\section*{Brueckner cancellation of unlinked terms at fourth order}

For $N$ electron pairs that do not interact, the fourth-order Rayleigh--Schr\"odinger energy is the sum of two terms, and for $N\ge 2$ each of them contains products of quantities that belong to different pairs. This page derives both terms for pairs with unequal couplings $K_i$ and unequal excitation energies $D_i$. It shows that the mixed products cancel, which is the Brueckner cancellation, and that one contribution $K_i^4/D_i^3$ per pair remains.

\subsection*{Premises and notation}

\textbf{P1. Independent pairs.} The pairs are labelled $i=1,\dots,N$. Each has its own set of orthonormal spin orbitals, and the orbitals of different pairs are orthogonal. The Hamiltonian is a sum $H=\sum_i h_i$, where $h_i$ acts on the orbitals of pair $i$ and conserves the number of electrons in them.

\textbf{P2. Two states per pair.} Pair $i$ is restricted to the space spanned by a closed-shell reference $|0_i\rangle$ and one normalised doubly excited configuration $|1_i\rangle=X_i|0_i\rangle$. The operator $X_i$ annihilates both electrons of the reference and creates two electrons in spin orbitals that are empty in the reference.

\textbf{P3. Partitioning.} The energy of each pair is measured from the expectation value in its reference. In the basis $|0_i\rangle,|1_i\rangle$ we write
\begin{equation}
h_i(\lambda)=
\begin{pmatrix}0&0\\0&D_i\end{pmatrix}
+\lambda\begin{pmatrix}0&K_i\\K_i&0\end{pmatrix},
\qquad D_i>0,
\label{eq:pair}
\end{equation}
with $K_i$ real and nonzero. The first matrices add up to $H_0$ and the second to $\lambda V$, so that $H=H_0+\lambda V$. The whole diagonal belongs to $H_0$ (Epstein--Nesbet partitioning). The parameter $\lambda$ counts orders, and the model itself has $\lambda=1$. With this zero of energy, the lowest eigenvalue $E$ of $H$ is the correlation energy.

\textbf{P4. Normalisation.} Let $\Phi_0$ be the determinant with every pair in its reference. The ground state $\Psi$ is taken in intermediate normalisation, $\langle\Phi_0|\Psi\rangle=1$.

Each term of $X_i$ is a product of four fermion operators, so moving it past operators of another pair produces no sign. Also, an occupied spin orbital cannot be emptied twice. Hence
\begin{equation}
X_iX_j=X_jX_i,\qquad X_i^2=0 .
\label{eq:algebra}
\end{equation}
The model space therefore has $2^N$ orthonormal basis states: the reference $\Phi_0$, the double excitations $\Phi_i=X_i\Phi_0$, the quadruple excitations $\Phi_{ij}=\Phi_{ji}=X_iX_j\Phi_0$ with $i\ne j$, and so on. They are eigenstates of $H_0$ with eigenvalues $0$, $D_i$, $D_i+D_j$, and so on. We use a Greek index for a general basis state $\Phi_\mu$ and write $D_\mu$ for its eigenvalue. Since every $D_i$ is positive, $\Phi_0$ is the nondegenerate ground state of $H_0$.

By Eq.~\eqref{eq:pair}, each term of $V$ excites or de-excites one pair with amplitude $K_i$ and leaves the other pairs unchanged:
\begin{align}
V\Phi_0&=\sum_i K_i\Phi_i, \label{eq:V0}\\
V\Phi_i&=K_i\Phi_0+\sum_{j\ne i}K_j\Phi_{ij}, \label{eq:V1}\\
V\Phi_{ij}&=K_j\Phi_i+K_i\Phi_j+\sum_{k\ne i,j}K_k\Phi_{ijk}. \label{eq:V2}
\end{align}
In the double sums below, $\sum_{i<j}$ counts each set of two different pairs once, $\sum_{i\ne j}$ counts it in both orders, and $\sum_{i,j}$ includes $i=j$ as well.

\subsection*{The two terms of the fourth-order energy}

Expand the ground state and its energy in powers of $\lambda$:
\begin{equation}
\Psi=\sum_{n\ge0}\lambda^n\Psi^{(n)},\qquad
E=\sum_{n\ge0}\lambda^nE^{(n)} .
\end{equation}
Here $\Psi^{(0)}=\Phi_0$ and $E^{(0)}=0$, and P4 requires $\langle\Phi_0|\Psi^{(n)}\rangle=0$ for $n\ge1$. The coefficient of $\lambda^n$ in $H\Psi=E\Psi$ is
\begin{equation}
H_0\Psi^{(n)}+V\Psi^{(n-1)}=\sum_{k=1}^{n}E^{(k)}\Psi^{(n-k)} .
\label{eq:order}
\end{equation}
Project this equation on $\Phi_0$. The first term drops out because $H_0\Phi_0=0$, and on the right P4 removes every term except $k=n$. This leaves
\begin{equation}
E^{(n)}=\langle\Phi_0|V|\Psi^{(n-1)}\rangle .
\label{eq:En}
\end{equation}
To solve for the wavefunction, define the reduced resolvent
\begin{equation}
G=-\sum_{\mu\ne0}\frac{|\Phi_\mu\rangle\langle\Phi_\mu|}{D_\mu}.
\label{eq:G}
\end{equation}
It is Hermitian and satisfies $G\Phi_0=0$ and $GH_0=|\Phi_0\rangle\langle\Phi_0|-1$. Applying $G$ to Eq.~\eqref{eq:order} turns the first term into $-\Psi^{(n)}$ and removes the term $k=n$, so that
\begin{equation}
\Psi^{(n)}=GV\Psi^{(n-1)}-\sum_{k=1}^{n-1}E^{(k)}G\Psi^{(n-k)} .
\label{eq:recursion}
\end{equation}
Since $V$ has no diagonal elements, $E^{(1)}=\langle\Phi_0|V|\Phi_0\rangle=0$. The first three corrections are then
\begin{align}
\Psi^{(1)}&=GV\Phi_0, \label{eq:rec1}\\
\Psi^{(2)}&=GV\Psi^{(1)}, \label{eq:rec2}\\
\Psi^{(3)}&=GV\Psi^{(2)}-E^{(2)}G\Psi^{(1)}. \label{eq:rec3}
\end{align}
Insert Eq.~\eqref{eq:rec3} in Eq.~\eqref{eq:En} with $n=4$, and use $\langle\Phi_0|VG=\langle\Psi^{(1)}|$, the adjoint of Eq.~\eqref{eq:rec1}, in the second term. The result is
\begin{equation}
E^{(4)}=E_Q+E_R,
\label{eq:split}
\end{equation}
with
\begin{equation}
E_Q=\langle\Phi_0|VGVGVGV|\Phi_0\rangle,\qquad
E_R=-E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle .
\label{eq:terms}
\end{equation}
We call $E_R$ the renormalisation term. We call $E_Q$ the quadruple term, because its middle intermediate state will turn out to be a quadruple excitation.

\subsection*{The lower orders}

Equations~\eqref{eq:V0}, \eqref{eq:G} and \eqref{eq:rec1} give
\begin{equation}
\Psi^{(1)}=-\sum_i\frac{K_i}{D_i}\,\Phi_i .
\label{eq:psi1}
\end{equation}
Because the $\Phi_i$ are orthonormal, the second-order energy and the squared norm of $\Psi^{(1)}$ are both sums over single pairs:
\begin{align}
E^{(2)}&=\sum_i e_i, & e_i&=-\frac{K_i^2}{D_i}, \label{eq:E2}\\
\langle\Psi^{(1)}|\Psi^{(1)}\rangle&=\sum_i s_i, & s_i&=\frac{K_i^2}{D_i^2}. \label{eq:norm}
\end{align}
Next apply $V$ to Eq.~\eqref{eq:psi1}, using Eq.~\eqref{eq:V1}. The state $\Phi_{ij}$ is reached twice, once from $\Phi_i$ and once from $\Phi_j$:
\begin{equation}
V\Psi^{(1)}=E^{(2)}\Phi_0-\sum_{i<j}K_iK_j\left(\frac1{D_i}+\frac1{D_j}\right)\Phi_{ij}.
\end{equation}
The resolvent removes $\Phi_0$ and multiplies $\Phi_{ij}$ by $-1/(D_i+D_j)$. The denominators combine through the factorisation identity
\begin{equation}
\frac{1}{D_i+D_j}\left(\frac1{D_i}+\frac1{D_j}\right)=\frac1{D_iD_j},
\label{eq:factor}
\end{equation}
which follows on putting the bracket over a common denominator. Thus
\begin{equation}
\Psi^{(2)}=\sum_{i<j}\frac{K_i}{D_i}\,\frac{K_j}{D_j}\,\Phi_{ij}.
\label{eq:psi2}
\end{equation}
After the two orders of excitation have been added, the joint denominator $D_i+D_j$ has disappeared, and the coefficient of each quadruple excitation is the product of two first-order coefficients. The state $\Psi^{(2)}$ consists of quadruples and $V\Phi_0$ consists of doubles, so they are orthogonal and Eq.~\eqref{eq:En} gives $E^{(3)}=0$.

\subsection*{The quadruple term}

Insert Eq.~\eqref{eq:G} three times in $E_Q$ and write $V_{\mu\nu}=\langle\Phi_\mu|V|\Phi_\nu\rangle$:
\begin{equation}
E_Q=-\sum_{\mu,\nu,\rho\ne0}
\frac{V_{0\rho}V_{\rho\nu}V_{\nu\mu}V_{\mu0}}{D_\rho D_\nu D_\mu}.
\label{eq:paths}
\end{equation}
The overall minus sign is the product of the three signs of the resolvents. Each nonzero summand is a path $\Phi_0\to\Phi_\mu\to\Phi_\nu\to\Phi_\rho\to\Phi_0$. By Eq.~\eqref{eq:V0}, both $\Phi_\mu$ and $\Phi_\rho$ are doubles. By Eq.~\eqref{eq:V1}, the middle state $\Phi_\nu$ is either the reference, which the sum excludes, or a quadruple $\Phi_{ij}$.

According to Eq.~\eqref{eq:V2}, the doubles coupled to $\Phi_{ij}$ are $\Phi_i$ and $\Phi_j$. There are therefore four paths through $\Phi_{ij}$, entering through $\Phi_a$ and leaving through $\Phi_b$, where $a$ and $b$ are each $i$ or $j$. Along each path both pairs are excited once and de-excited once, so the four paths share one numerator and contribute
\begin{equation}
P_{ij}(a,b)=-\frac{K_i^2K_j^2}{D_a\,(D_i+D_j)\,D_b}.
\label{eq:path}
\end{equation}
Add the two paths that leave through $\Phi_j$ and apply Eq.~\eqref{eq:factor}:
\begin{equation}
\begin{aligned}
P_{ij}(i,j)+P_{ij}(j,j)
&=-\frac{K_i^2K_j^2}{D_j}\,\frac{1}{D_i+D_j}\left(\frac1{D_i}+\frac1{D_j}\right)\\
&=-\frac{K_i^2}{D_i}\,\frac{K_j^2}{D_j^2}=e_is_j .
\end{aligned}
\label{eq:twopaths}
\end{equation}
Interchanging $i$ and $j$ shows that the two paths leaving through $\Phi_i$ add up to $e_js_i$. The sum over all quadruples is
\begin{equation}
E_Q=\sum_{i<j}\left(e_is_j+e_js_i\right)
=\sum_{i\ne j}e_is_j
=-\sum_{i\ne j}\frac{K_i^2K_j^2}{D_iD_j^2}.
\label{eq:EQ}
\end{equation}
There is no term with $i=j$, because $X_i^2=0$ leaves no state in which one pair is excited twice. For $N\ge2$ the quadruple term is negative.

\subsection*{The renormalisation term and the cancellation}

By Eqs.~\eqref{eq:terms}, \eqref{eq:E2} and \eqref{eq:norm}, the renormalisation term is a product of two independent sums. Its indices are unrestricted, and we separate the terms with $i=j$ from the others:
\begin{equation}
E_R=-\sum_{i,j}e_is_j
=\sum_i\frac{K_i^4}{D_i^3}+\sum_{i\ne j}\frac{K_i^2K_j^2}{D_iD_j^2}.
\label{eq:ER}
\end{equation}
We call a term \emph{unlinked} when its couplings belong to two different pairs, since by P1 no part of the Hamiltonian joins such pairs. We call it \emph{linked} when all its couplings belong to one pair. In this sense all of Eq.~\eqref{eq:EQ} is unlinked, while Eq.~\eqref{eq:ER} has a linked first sum and an unlinked second sum.

For every ordered choice $(i,j)$ with $i\ne j$, the quadruple term contains $+e_is_j$ and the renormalisation term contains $-e_is_j$. The unlinked terms therefore cancel one by one in Eq.~\eqref{eq:split}, leaving
\begin{equation}
\boxed{\;E^{(4)}=-\sum_i e_is_i=\sum_i\frac{K_i^4}{D_i^3}\;}
\label{eq:result}
\end{equation}
Setting $N=1$ shows that each summand is the fourth-order energy of that pair in isolation. The fourth-order energy of the assembly is thus the sum of the energies of its parts. The derivation used P1--P4 and placed no condition on the size of $K_i/D_i$ or on the equality of the pairs.

For $N$ identical pairs, with $K_i=K$ and $D_i=D$, the restricted double sum has $N(N-1)$ equal terms and the unrestricted one has $N^2$:
\begin{equation}
E_Q=-N(N-1)\frac{K^4}{D^3},\qquad
E_R=N^2\frac{K^4}{D^3},\qquad
E^{(4)}=N\frac{K^4}{D^3}.
\label{eq:identical}
\end{equation}
The parts proportional to $N^2$ cancel, and the fourth-order energy per pair is independent of $N$.

The origin of the surviving term becomes explicit if we add and subtract the missing terms $i=j$ in Eq.~\eqref{eq:EQ}:
\begin{equation}
E_Q=E^{(2)}\langle\Psi^{(1)}|\Psi^{(1)}\rangle+\sum_i\frac{K_i^4}{D_i^3}.
\label{eq:epv}
\end{equation}
In this form the first term cancels the whole of $E_R$. The second takes back the contributions in which one pair would be excited twice, which Eq.~\eqref{eq:algebra} forbids. The fourth-order energy of the model is therefore the correction that the exclusion principle makes to the factorised product.

\subsection*{Check against the closed-form solution}

The operators $h_i$ act on different pairs and commute, so the lowest eigenvalue of $H$ is the sum of the lowest eigenvalues $\varepsilon_i$ of the matrices in Eq.~\eqref{eq:pair}. Their characteristic equation is $\varepsilon_i(\varepsilon_i-D_i)=\lambda^2K_i^2$, and its lower root gives
\begin{equation}
E=\sum_i\varepsilon_i,\qquad
\varepsilon_i=D_i\,f\!\left(\frac{\lambda^2K_i^2}{D_i^2}\right),\qquad
f(u)=\frac{1-\sqrt{1+4u}}{2}.
\label{eq:closed}
\end{equation}
The derivatives of $f$ are $f'=-(1+4u)^{-1/2}$, $f''=2(1+4u)^{-3/2}$ and $f'''=-12(1+4u)^{-5/2}$. For $u>0$, Taylor's theorem with the Lagrange remainder yields
\begin{equation}
f(u)=-u+u^2-\frac{2u^3}{(1+4\xi)^{5/2}},\qquad 0<\xi<u .
\end{equation}
The first two terms reproduce Eqs.~\eqref{eq:E2} and \eqref{eq:result} without any use of intermediate states. The last term lies between $-2u^3$ and zero, so at $\lambda=1$ the error of stopping at fourth order obeys
\begin{equation}
-2\sum_i\frac{K_i^6}{D_i^5}<E-E^{(2)}-E^{(4)}<0 .
\label{eq:bound}
\end{equation}
The binomial series of $\sqrt{1+4u}$ converges for $|u|<1/4$. The full perturbation series therefore converges at $\lambda=1$ if $2|K_i|<D_i$ for every pair.

The wavefunction can be checked in the same way. The lower eigenvector of pair $i$ is $|0_i\rangle+c_i|1_i\rangle$, and the first row of its eigenvalue equation gives $c_i=\varepsilon_i/(\lambda K_i)=-\lambda K_i/D_i+O(\lambda^3)$. Using Eq.~\eqref{eq:algebra}, the product of these eigenvectors is
\begin{equation}
\Psi=\prod_i\left(1+c_iX_i\right)\Phi_0=\exp\Big(\sum_i c_iX_i\Big)\Phi_0 .
\end{equation}
This is the exponential form of coupled-cluster theory with double excitations. The coefficient of $\Phi_{ij}$ in it is $c_ic_j$, whose leading term agrees with Eq.~\eqref{eq:psi2}.

\subsection*{What remains when the quadruples are removed}

Configuration interaction with doubles (CID) diagonalises $H$ in the space spanned by $\Phi_0$ and the $\Phi_i$. For the state $\Phi_0+\sum_i b_i\Phi_i$, Eqs.~\eqref{eq:V0} and \eqref{eq:V1} give the eigenvalue equations
\begin{equation}
E_{\mathrm{CID}}=\lambda\sum_iK_ib_i,\qquad
\lambda K_i+D_ib_i=E_{\mathrm{CID}}\,b_i .
\end{equation}
Eliminating $b_i$, we find
\begin{equation}
E_{\mathrm{CID}}=-\lambda^2\sum_i\frac{K_i^2}{D_i-E_{\mathrm{CID}}}.
\end{equation}
The lowest root is of order $\lambda^2$. Expanding the denominators to first order in $E_{\mathrm{CID}}$ and substituting the leading term back gives
\begin{equation}
\begin{aligned}
E_{\mathrm{CID}}&=\lambda^2E^{(2)}-\lambda^2E_{\mathrm{CID}}\sum_is_i+O(\lambda^6)\\
&=\lambda^2E^{(2)}+\lambda^4E_R+O(\lambda^6).
\end{aligned}
\end{equation}
CID thus keeps the whole renormalisation term and loses the quadruple term that cancels its unlinked part:
\begin{equation}
E_{\mathrm{CID}}-E=-\lambda^4E_Q+O(\lambda^6).
\label{eq:ciderror}
\end{equation}
For a single pair the CID space is the whole model space, so $E$ is also the sum of the CID energies of the separate pairs. Equation~\eqref{eq:ciderror} is therefore the size-consistency error of CID. For identical pairs its fourth-order coefficient is $N(N-1)K^4/D^3$.

\subsection*{Numerical illustration: Be and Mg at infinite distance}

Take a model Be atom (pair $A$) and a model Mg atom (pair $B$) with frozen cores. At infinite distance they do not interact, as P1 requires. The references are the valence configurations $2s^2$ and $3s^2$, and the excited configurations are $2p^2$ and $3p^2$, each coupled to ${}^1S$. We assume the round parameters $K_A=3$~eV and $D_A=12$~eV for Be, and $K_B=2$~eV and $D_B=9$~eV for Mg. All numbers below belong to this model and are not properties of the real atoms. Both pairs satisfy the convergence condition $2|K_i|<D_i$.

Equations~\eqref{eq:E2} and \eqref{eq:norm} give $e_A=-750.000$~meV and $e_B=-444.444$~meV, with $s_A=0.06250$ and $s_B=0.04938$. The second-order energy is $E^{(2)}=-1194.444$~meV.

There is one quadruple excitation, $\Phi_{AB}$, in which both atoms are excited. By Eq.~\eqref{eq:path}, the two paths that leave it through $\Phi_B$ contribute $P_{AB}(A,B)=-15.873$~meV and $P_{AB}(B,B)=-21.164$~meV, which add up to $e_As_B$. The two that leave through $\Phi_A$ contribute $P_{AB}(B,A)=-15.873$~meV and $P_{AB}(A,A)=-11.905$~meV, which add up to $e_Bs_A$. The table lists the terms of Eqs.~\eqref{eq:EQ} and \eqref{eq:ER} in meV.

\begin{center}
\begin{tabular}{llrrr}
\hline
$(i,j)$ & Type & In $E_Q$ & In $E_R$ & In $E^{(4)}$\\
\hline
(Be, Be) & linked & $0$ & $46.875$ & $46.875$\\
(Mg, Mg) & linked & $0$ & $21.948$ & $21.948$\\
(Be, Mg) & unlinked & $-37.037$ & $37.037$ & $0$\\
(Mg, Be) & unlinked & $-27.778$ & $27.778$ & $0$\\
\hline
Total & & $-64.815$ & $133.638$ & $68.823$\\
\hline
\end{tabular}
\end{center}

The two unlinked rows differ in size because $D_A\ne D_B$, and each cancels separately. For comparison, the Hamiltonian at $\lambda=1$ in the basis $\Phi_0,\Phi_A,\Phi_B,\Phi_{AB}$ is
\begin{equation}
H=\begin{pmatrix}
0&K_A&K_B&0\\
K_A&D_A&0&K_B\\
K_B&0&D_B&K_A\\
0&K_B&K_A&D_A+D_B
\end{pmatrix}.
\end{equation}
Its lowest eigenvalue is $E=-1132.633$~meV, equal to the sum of $\varepsilon_A=-708.204$~meV and $\varepsilon_B=-424.429$~meV from Eq.~\eqref{eq:closed}. Perturbation theory through fourth order gives $E^{(2)}+E^{(4)}=-1125.622$~meV. The remainder $E-E^{(2)}-E^{(4)}=-7.011$~meV lies between the limits $-8.027$~meV and zero set by Eq.~\eqref{eq:bound}.

Deleting the last row and column of the matrix gives $E_{\mathrm{CID}}=-1084.486$~meV, which lies $48.147$~meV above the sum of the energies of the two separate atoms. By Eq.~\eqref{eq:ciderror}, the fourth-order term of this error is $-E_Q=64.815$~meV, the sum of the two unlinked entries of $E_R$ that are left uncancelled when $\Phi_{AB}$ is removed.

How much does the cancellation matter as more pairs are added? The figure shows the correlation energy per pair at $\lambda=1$ for $N$ identical model Be atoms, with $K=3$~eV, $D=12$~eV and $N$ drawn as a continuous variable: with the quadruple term included, the energy through fourth order stays at $-703.1$~meV for every $N$, close to the exact $-708.2$~meV. Without it, the uncancelled unlinked terms raise the energy per pair by $46.9$~meV for each added atom, and CID, which is exact for $N=1$, also recovers an ever smaller share of the correlation energy.

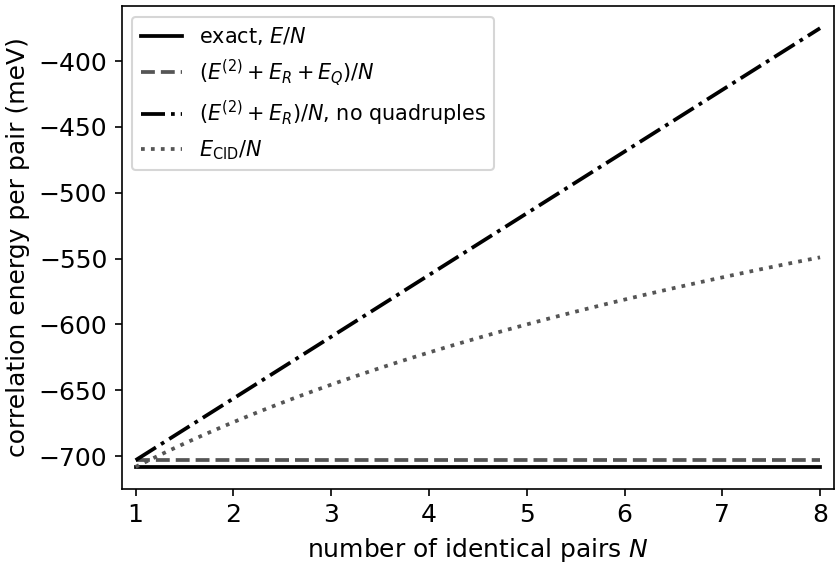

